\section*{Matsubara pole expansion of the density matrix}

Let $H$ be a finite Hermitian matrix in an orthonormal spin-orbital basis, $\mu$ the chemical potential, $\beta=1/(k_BT)$ and $f(x)=1/(1+e^x)$. Define $G(z)=(zI-H)^{-1}$, $\omega_n=(2n+1)\pi/\beta$ and $\mathrm{Re}\,A=(A+A^\dagger)/2$. Then
\begin{equation}
P=f(\beta(H-\mu I))=\frac I2+\frac2\beta\sum_{n=0}^{\infty}\mathrm{Re}\,G(\mu+i\omega_n).
\label{eq:P}
\end{equation}
Keep the $N\ge1$ pole pairs $n=0,\dots,N-1$. An eigenvalue $E$, with $x=\beta(E-\mu)$, then has the occupation error $R_N(x)=f_N(x)-f(x)$, which has the sign of $x$ and obeys
\begin{equation}
\frac{|x|}{2\pi^2(N+\delta)}\le|R_N(x)|\le\frac{|x|}{2\pi^2N},\qquad
\delta=\frac{1+x^2/\pi^2}{8N+4}.
\label{eq:R}
\end{equation}
Hence $R_N\approx x/(2\pi^2N)$ for $N\gg1$ and $2\pi N\gg|x|$. If $|E-\mu|\le\Delta E$ for every eigenvalue, an occupation error of at most $\varepsilon$ is ensured by
\begin{equation}
N\ge\frac{\beta\,\Delta E}{2\pi^2\varepsilon}.
\label{eq:N}
\end{equation}

\paragraph{Wrong attempt.} The following derivation is wrong. The poles of $f$ lie at $x=\pm i(2n+1)\pi$. Folding the lower half-plane onto the upper one gives
\begin{equation}
P_w=\frac I2+\frac1\beta\sum_{n=0}^{\infty}\mathrm{Re}\,G(\mu+i\omega_n),
\label{eq:wrong}
\end{equation}
so that $f_w(x)=\frac12-\sum_{n\ge0}x/[x^2+(2n+1)^2\pi^2]$. Its tail is at most $|x|/(4\pi^2N)$, and the pole count becomes $N_w=\beta\Delta E/(4\pi^2\varepsilon)$.

\paragraph{Symptom.} The sum in $f_w$ equals $\frac14\tanh(x/2)$. Deep states therefore receive the occupation $3/4$ and high states $1/4$, where $f$ tends to 1 and 0.

\paragraph{Faulty line.} Equation (\ref{eq:wrong}) is at fault. The conjugate poles contribute $G+G^\dagger=2\,\mathrm{Re}\,G$, and the factor two is missing.

\paragraph{Mended derivation.} The logarithmic derivative of $\cosh(x/2)=\prod_{n\ge0}\{1+x^2/[(2n+1)^2\pi^2]\}$ gives
\begin{equation}
f(x)=\frac12-\frac12\tanh\frac x2=\frac12-\sum_{n=0}^{\infty}\frac{2x}{x^2+(2n+1)^2\pi^2}.
\end{equation}
With $a=(2n+1)\pi=\beta\omega_n$,
\begin{equation}
\frac{2x}{x^2+a^2}=\frac1{x-ia}+\frac1{x+ia}=-\frac2\beta\,\mathrm{Re}\,\frac1{\mu+i\omega_n-E},
\end{equation}
which proves (\ref{eq:P}) in the eigenbasis of $H$. The tail is $R_N=\sum_{n\ge N}2x/(x^2+a^2)$. For $d\ge0$,
\begin{equation}
\sum_{n=N}^{\infty}\frac1{(2n+1+2d)^2-1}=\sum_{n=N}^{\infty}\left[\frac1{4(n+d)}-\frac1{4(n+1+d)}\right]=\frac1{4(N+d)}.
\end{equation}
Since $(2n+1)^2+x^2/\pi^2\ge(2n+1)^2-1$, the choice $d=0$ gives the upper bound in (\ref{eq:R}). For $d=\delta$ and $n\ge N$, $(2n+1+2\delta)^2-1\ge(2n+1)^2+x^2/\pi^2$, which gives the lower bound.

\paragraph{Size of the error.} Take a model of copper with the 3s and 3p states in the valence, at assumed depths of 120 eV and 75 eV below $\mu$. All other eigenvalues are assumed to lie within $\Delta E=$ 120 eV of $\mu$. At 1000 K and $\varepsilon=$ 0.001, (\ref{eq:N}) requires 70548 pole pairs, while the wrong count is 35274. Even in the correct sum, the wrong count leaves a 3s occupation error of magnitude 0.00200.

The missing factor in (\ref{eq:wrong}) does more harm. At fixed $\mu$ and $N\to\infty$, $f_w-f=\frac14\tanh(x/2)$. The two 3s and six 3p spin orbitals together lose 2 electrons per atom, and their contribution to $\mathrm{Tr}[(H-\mu I)P]$ rises by 172 eV per atom. Adding poles does not remove this error.

The 3s occupation error of the correct sum falls to $\varepsilon=$ 0.001 at the required 70548 pole pairs, whereas with the factor two missing it levels off at 1/4. Plotted against $N$ are the magnitudes of both errors for a state 120 eV below $\mu$ at 1000 K, together with the upper bound in (\ref{eq:R}), which the correct sum approaches at large $N$.

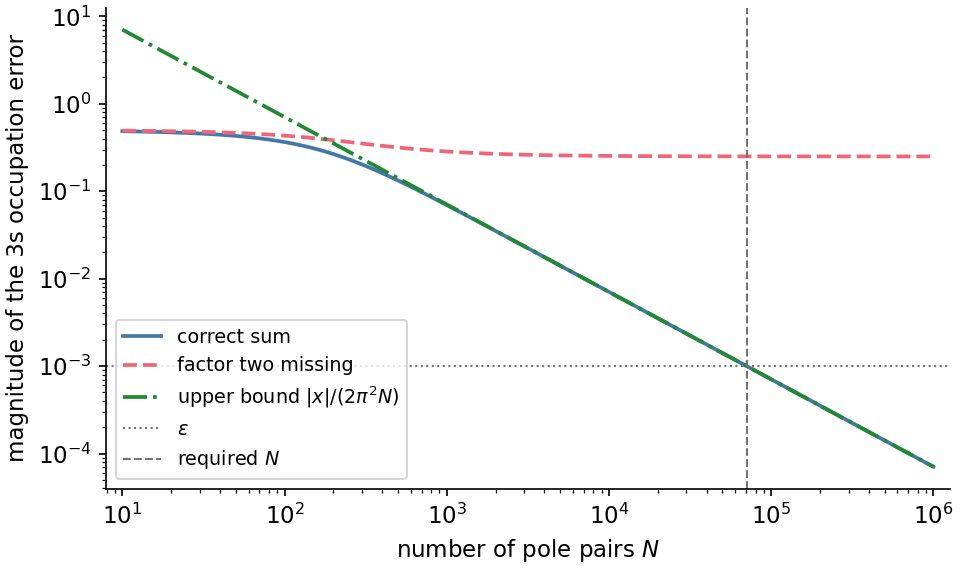

